# Effective heat of formation and the first-phase rule in a Ni–Si couple

A Ni film on Si can react to several silicides. The first-phase rule selects one of them from three kinds of data: the heats of formation, the way each compound melts, and the composition at which the liquidus is lowest. This page derives the rule twice, by counting atoms and by chemical potentials.

## Result and conventions

- $x$ is the atom fraction of Si in the **reacting zone**, the thin region at the interface where atoms meet. The ratio of the film thicknesses does not enter $x$.
- $c$ is the atom fraction of Si in a compound Ni$_{1-c}$Si$_c$, with $0<c<1$.
- $\Delta H^\circ$ is the heat of formation of the compound from solid Ni and solid Si, **per atom of compound**. It is negative when heat is released, and all compounds here have $\Delta H^\circ<0$. A value per formula unit is first divided by the number of atoms in that unit.
- $\Delta H'$ is the **effective heat of formation**, the enthalpy change **per atom of the reacting zone**, leftover atoms included.

The effective heat is

$$\Delta H'(x)=\Delta H^\circ\,\min\!\left(\frac{x}{c},\ \frac{1-x}{1-c}\right).$$

The smaller ratio belongs to the limiting element: its fraction in the zone divided by its fraction in the compound. Plotted against $x$, $\Delta H'$ is a triangle that starts at zero for pure Ni, has its apex $\Delta H^\circ$ at $x=c$, and returns to zero for pure Si.

**First-phase rule.** Let $x_e$ be the composition of the liquidus minimum, the lowest temperature on the liquidus over the whole composition range. The predicted first phase is the congruently melting compound with the most negative $\Delta H'(x_e)$. A compound melts congruently if it melts to a liquid of its own composition.

## Premises of the rule

1. The compounds are stoichiometric, and the zone forms one compound at a time. What remains is pure element.
2. Enthalpies add up phase by phase. Interface, strain and mixing terms are left out.
3. The reacting zone has the composition $x_e$.
4. Congruently melting compounds are the candidates.
5. The candidate that gives the zone the lowest enthalpy forms first.

Premises 1 and 2 lead to the triangle. Premises 3 to 5 turn triangles into a prediction, and neither route below derives them.

## The model couple

The numbers on this page belong to a model Ni–Si couple. Its list of compounds, their heats, their melting types and its liquidus minimum at $x_e=$ 0.45 are assumed. The last two columns follow from the formula above.

| Compound | $c$ | $\Delta H^\circ$ (eV/atom), assumed | Melting, assumed | Limiting element at $x_e$ | $\Delta H'(x_e)$ (eV/atom) |
|---|---|---|---|---|---|
| Ni$_2$Si | 1/3 | −0.50 | congruent | Ni | -0.4125 |
| Ni$_3$Si$_2$ | 2/5 | −0.48 | not congruent | Ni | -0.4400 |
| NiSi | 1/2 | −0.44 | congruent | Si | -0.3960 |
| NiSi$_2$ | 2/3 | −0.30 | not congruent | Si | -0.2025 |

Ni$_3$Si$_2$ has the most negative effective heat, but premise 4 removes it. Of the two congruent compounds, Ni$_2$Si has the more negative value, so it is the predicted first phase of the model.

## Route 1: counting atoms

### The triangle

Take a zone of $N$ atoms, of which $xN$ are Si and $(1-x)N$ are Ni. Let a fraction $\xi$ of all these atoms end up in the compound. The compound then holds $\xi cN$ Si atoms and $\xi(1-c)N$ Ni atoms. Neither number can exceed the supply:

$$\xi c\le x,\qquad \xi(1-c)\le 1-x .$$

The largest possible extent is therefore

$$\xi_{\max}=\min\!\left(\frac{x}{c},\ \frac{1-x}{1-c}\right).$$

Atoms in the compound contribute $\Delta H^\circ$ each. Leftover atoms stay in their pure element and contribute zero. The enthalpy change per zone atom is thus $\xi\,\Delta H^\circ$. Since $\Delta H^\circ$ is negative, the enthalpy is lowest at the largest extent, and

$$\Delta H'(x)=\xi_{\max}\,\Delta H^\circ .$$

To see which ratio is the smaller, compare $x$ with $c$.

- For $x<c$, $x/c<1$ while $(1-x)/(1-c)>1$. Silicon is limiting, and $\Delta H'=\Delta H^\circ x/c$. The leftover is Ni, a fraction $1-x/c$ of the zone.
- For $x>c$ the inequalities are reversed. Nickel is limiting, and $\Delta H'=\Delta H^\circ(1-x)/(1-c)$. The leftover is Si, a fraction $(x-c)/(1-c)$ of the zone.
- For $x=c$ both ratios equal 1. Nothing is left over, and $\Delta H'=\Delta H^\circ$.

These are the two sides and the apex of the triangle. Its base has length 1, so the average of $\Delta H'$ over all $x$ is $\Delta H^\circ/2$, whatever the value of $c$.

### A count with whole atoms

Take 1800 atoms at $x_e$: 990 Ni and 810 Si. Each unit of Ni$_2$Si needs two Ni and one Si. The nickel suffices for 495 units, the silicon for 810, so nickel sets the limit. The finished units contain 1485 atoms, and 315 Si atoms remain. Multiplying the atoms in the compound by $\Delta H^\circ$ and dividing by all atoms of the zone gives -0.4125 eV per atom, the table's value.

For NiSi the silicon sets the limit at 810 units. The same count gives -0.3960 eV per atom.

### From triangles to the first phase

By premises 3 to 5, the triangles of the congruent compounds are compared at $x_e$, and the deepest one wins. For two compounds 1 and 2 with $c_1<c_2$ there are three cases.

**Silicon limits both** ($x_e\le c_1$). The common factor $x_e$ drops out of the comparison. The winner has the more negative $\Delta H^\circ/c$, the heat per Si atom.

**Nickel limits both** ($x_e\ge c_2$). The common factor $1-x_e$ drops out. The winner has the more negative $\Delta H^\circ/(1-c)$, the heat per Ni atom.

**Different elements limit** ($c_1<x_e<c_2$). Nickel limits compound 1 and silicon limits compound 2. With growing $x$ the first triangle becomes shallower and the second becomes deeper. The two sides meet where

$$\frac{\Delta H_1^\circ\,(1-x^*)}{1-c_1}=\frac{\Delta H_2^\circ\,x^*}{c_2}.$$

Define the heats released per limiting atom, $s_1=-\Delta H_1^\circ/(1-c_1)$ and $s_2=-\Delta H_2^\circ/c_2$. Then $s_1(1-x^*)=s_2x^*$, and

$$x^*=\frac{s_1}{s_1+s_2}.$$

If $x^*$ lies between $c_1$ and $c_2$, compound 1 wins for $x_e<x^*$ and compound 2 wins for $x_e>x^*$.

In the model, compound 1 is Ni$_2$Si and compound 2 is NiSi. Here $s_1=$ 0.750 eV per Ni atom and $s_2=$ 0.880 eV per Si atom, so $x^*=$ 0.460. This lies between 1/3 and 1/2, and $x_e$ lies below it. Route 1 therefore predicts Ni$_2$Si.

The line for Ni$_2$Si rises with $x$ while the line for NiSi falls, and they cross at $x^*$, slightly to the right of $x_e$. Plotted are the facing sides of the two triangles, with $\Delta H^\circ$ fixed at −0.50 eV per atom for Ni$_2$Si and −0.44 eV per atom for NiSi. At $x_e$ the Ni$_2$Si line is the lower one, but only by a small margin.

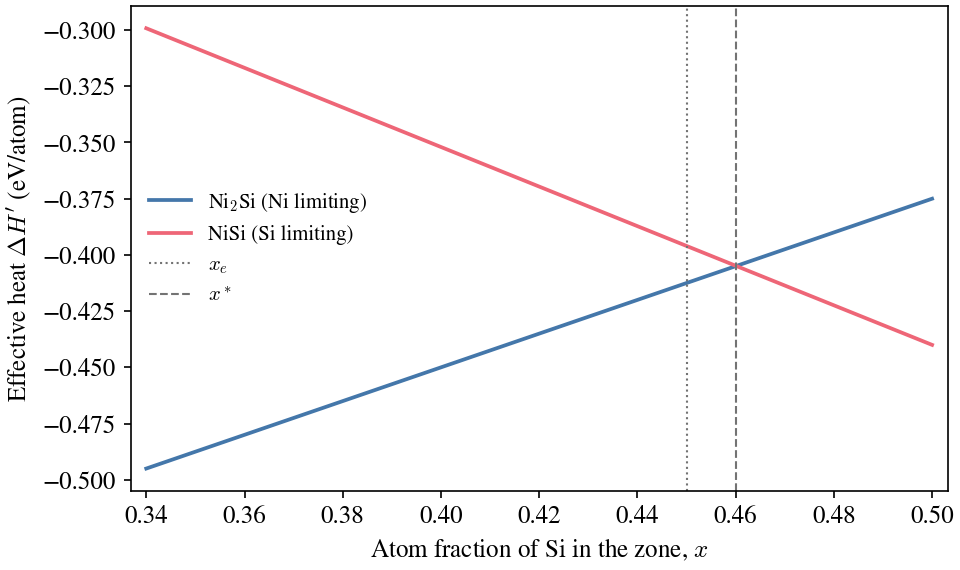

## Route 2: chemical potentials

### Conditions on the potentials

This route finds the enthalpy without computing how much compound forms. Keep the zone at constant temperature and pressure, and leave out entropy changes, so that the Gibbs energy change equals the enthalpy change. Let $\mu_{\rm Ni}$ and $\mu_{\rm Si}$ be the chemical potentials per atom, measured from the pure solid elements.

The phases allowed are Ni, Si and one compound. In equilibrium, no transfer of atoms into any of them may lower the energy. Moving one atom into pure Ni changes it by $0-\mu_{\rm Ni}$, and likewise for Si. Moving one atom's worth of the compound's mixture into the compound changes it by $\Delta H^\circ-(1-c)\mu_{\rm Ni}-c\mu_{\rm Si}$. Hence

$$\mu_{\rm Ni}\le0,\qquad \mu_{\rm Si}\le0,\qquad (1-c)\mu_{\rm Ni}+c\,\mu_{\rm Si}\le\Delta H^\circ .$$

For a phase that is present, the transfer can run both ways, so its condition holds with the equals sign.

Ni and Si cannot both be present. Both potentials would then be zero, and the third condition would read $0\le\Delta H^\circ$, against $\Delta H^\circ<0$.

### The triangle

**Let $0<x<c$.** The zone's composition is an average over its phases, so some phase must contain less Si than $x$. Of the three phases, pure Ni is the one that does. It is present, and $\mu_{\rm Ni}=0$. Silicon is then absent, so the compound must supply the Si, and its condition is an equality:

$$c\,\mu_{\rm Si}=\Delta H^\circ\quad\Rightarrow\quad \mu_{\rm Si}=\frac{\Delta H^\circ}{c}.$$

The energy of the zone doubles when all atom numbers double, because interface terms are left out. Euler's theorem for such functions gives the energy per atom,

$$\Delta H'=(1-x)\mu_{\rm Ni}+x\,\mu_{\rm Si}=\frac{x}{c}\,\Delta H^\circ .$$

**Let $c<x<1$.** Some phase must now contain more Si than $x$, which is pure Si. So $\mu_{\rm Si}=0$, nickel is absent, and the compound's equality gives $\mu_{\rm Ni}=\Delta H^\circ/(1-c)$. Euler's theorem yields

$$\Delta H'=\frac{1-x}{1-c}\,\Delta H^\circ .$$

**Let $x=c$.** Without the compound, both elements would have to be present, which was excluded. The compound is present, and its equality together with Euler's theorem gives $\Delta H'=\Delta H^\circ$.

This is the triangle again. Its sides are straight because the potentials stay constant while the same two phases coexist.

### From potentials to the first phase

Instead of comparing triangles, fix $x=x_e$ and ask how negative $\Delta H^\circ$ must be for a compound to release at least a heat $q>0$ per zone atom. For $x_e<c$ the first of the two expressions

$$\frac{x_e}{c}\Delta H^\circ,\qquad \frac{1-x_e}{1-c}\Delta H^\circ$$

applies, and it is the less negative one. For $x_e>c$ the second applies, and again it is the less negative. So $\Delta H'\le-q$ holds when both expressions are at or below $-q$. Solving each for $\Delta H^\circ$ gives one condition:

$$\Delta H^\circ\le W_q(c),\qquad W_q(c)=-q\,\max\!\left(\frac{c}{x_e},\ \frac{1-c}{1-x_e}\right).$$

Draw each compound as a point $(c,\Delta H^\circ)$. The curve $W_q$ is a roof with its ridge at $c=x_e$ and height $-q$. Start with $q$ so large that every point lies above the roof, then reduce $q$. The roof rises, and among the congruent compounds it first touches the one with the largest release at $x_e$. By premises 3 to 5, that is the first phase.

In the model, the roof touches Ni$_2$Si at $q=$ 0.4125 eV per atom. At $c=1/2$ it then stands at −0.458 eV per atom. The NiSi point, at -0.44 eV per atom, still lies above it. Route 2 therefore also predicts Ni$_2$Si. The point of Ni$_3$Si$_2$ lies below the roof, so the roof has touched it earlier, but premise 4 excludes this compound.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Central tool | Conservation of atoms | Equilibrium conditions and Euler's theorem |
| State of the zone | Reaction taken to its largest extent | Compound in equilibrium with the leftover element |
| Entropy | Not needed for the triangle; left out in premise 5 | Left out from the start |
| Size of the zone | Enthalpies add up | Energy proportional to the number of atoms |
| Selection | Triangles compared at $x_e$ | Roof raised to the first congruent compound |

Both routes use premises 1 to 5. For three of these, the model's numbers show what changes if the premise is altered.

**The composition (premise 3).** The prediction changes from Ni$_2$Si to NiSi if $x_e$ rises by more than 1.01 atom percent. At $x_e=$ 0.6, for example, the effective heats are −0.300 eV per atom for Ni$_2$Si and −0.352 eV per atom for NiSi, and NiSi is predicted.

**One compound at a time (premise 1).** Suppose the zone at $x_e$ could form Ni$_2$Si and NiSi together, with no element left over. A fraction

$$t=\frac{x_e-c_1}{c_2-c_1}$$

of its atoms would be in NiSi, here 0.700. The enthalpy change would be $(1-t)\Delta H_1^\circ+t\,\Delta H_2^\circ=$ −0.458 eV per atom, lower than for either compound alone. The rule therefore does not describe the final equilibrium of the zone.

**Enthalpy as the criterion (premise 5).** The effective heats of Ni$_2$Si and NiSi differ by 16.5 meV per atom. With entropy included, the quantity to compare is $\Delta G'=\Delta H'-T\Delta S'$. At 600 K, NiSi would win if its $\Delta S'$ exceeded that of Ni$_2$Si by more than 0.319 $k_{\rm B}$ per zone atom.

## What can follow the first phase

Route 2 also shows whether the first phase can react further. At $x_e$ the model's Ni$_2$Si coexists with leftover Si, so $\mu_{\rm Si}=0$ and $\mu_{\rm Ni}=$ −0.750 eV. Forming NiSi from atoms at these potentials changes the enthalpy by

$$\Delta H^\circ_{\rm NiSi}-\tfrac12\mu_{\rm Ni}$$

per atom of NiSi, which is −0.0650 eV. The negative sign means that the reaction

$$\mathrm{Ni_2Si+Si\rightarrow 2\,NiSi}$$

releases heat. Atom counting confirms the value: the reaction forms four atoms of NiSi from three atoms of Ni$_2$Si and one of Si, so its enthalpy is $4\Delta H^\circ_{\rm NiSi}-3\Delta H^\circ_{\rm Ni_2Si}=$ −0.260 eV, four times the value per atom. In the model, Ni$_2$Si is the predicted first phase, and its reaction with the remaining silicon to NiSi lowers the enthalpy further.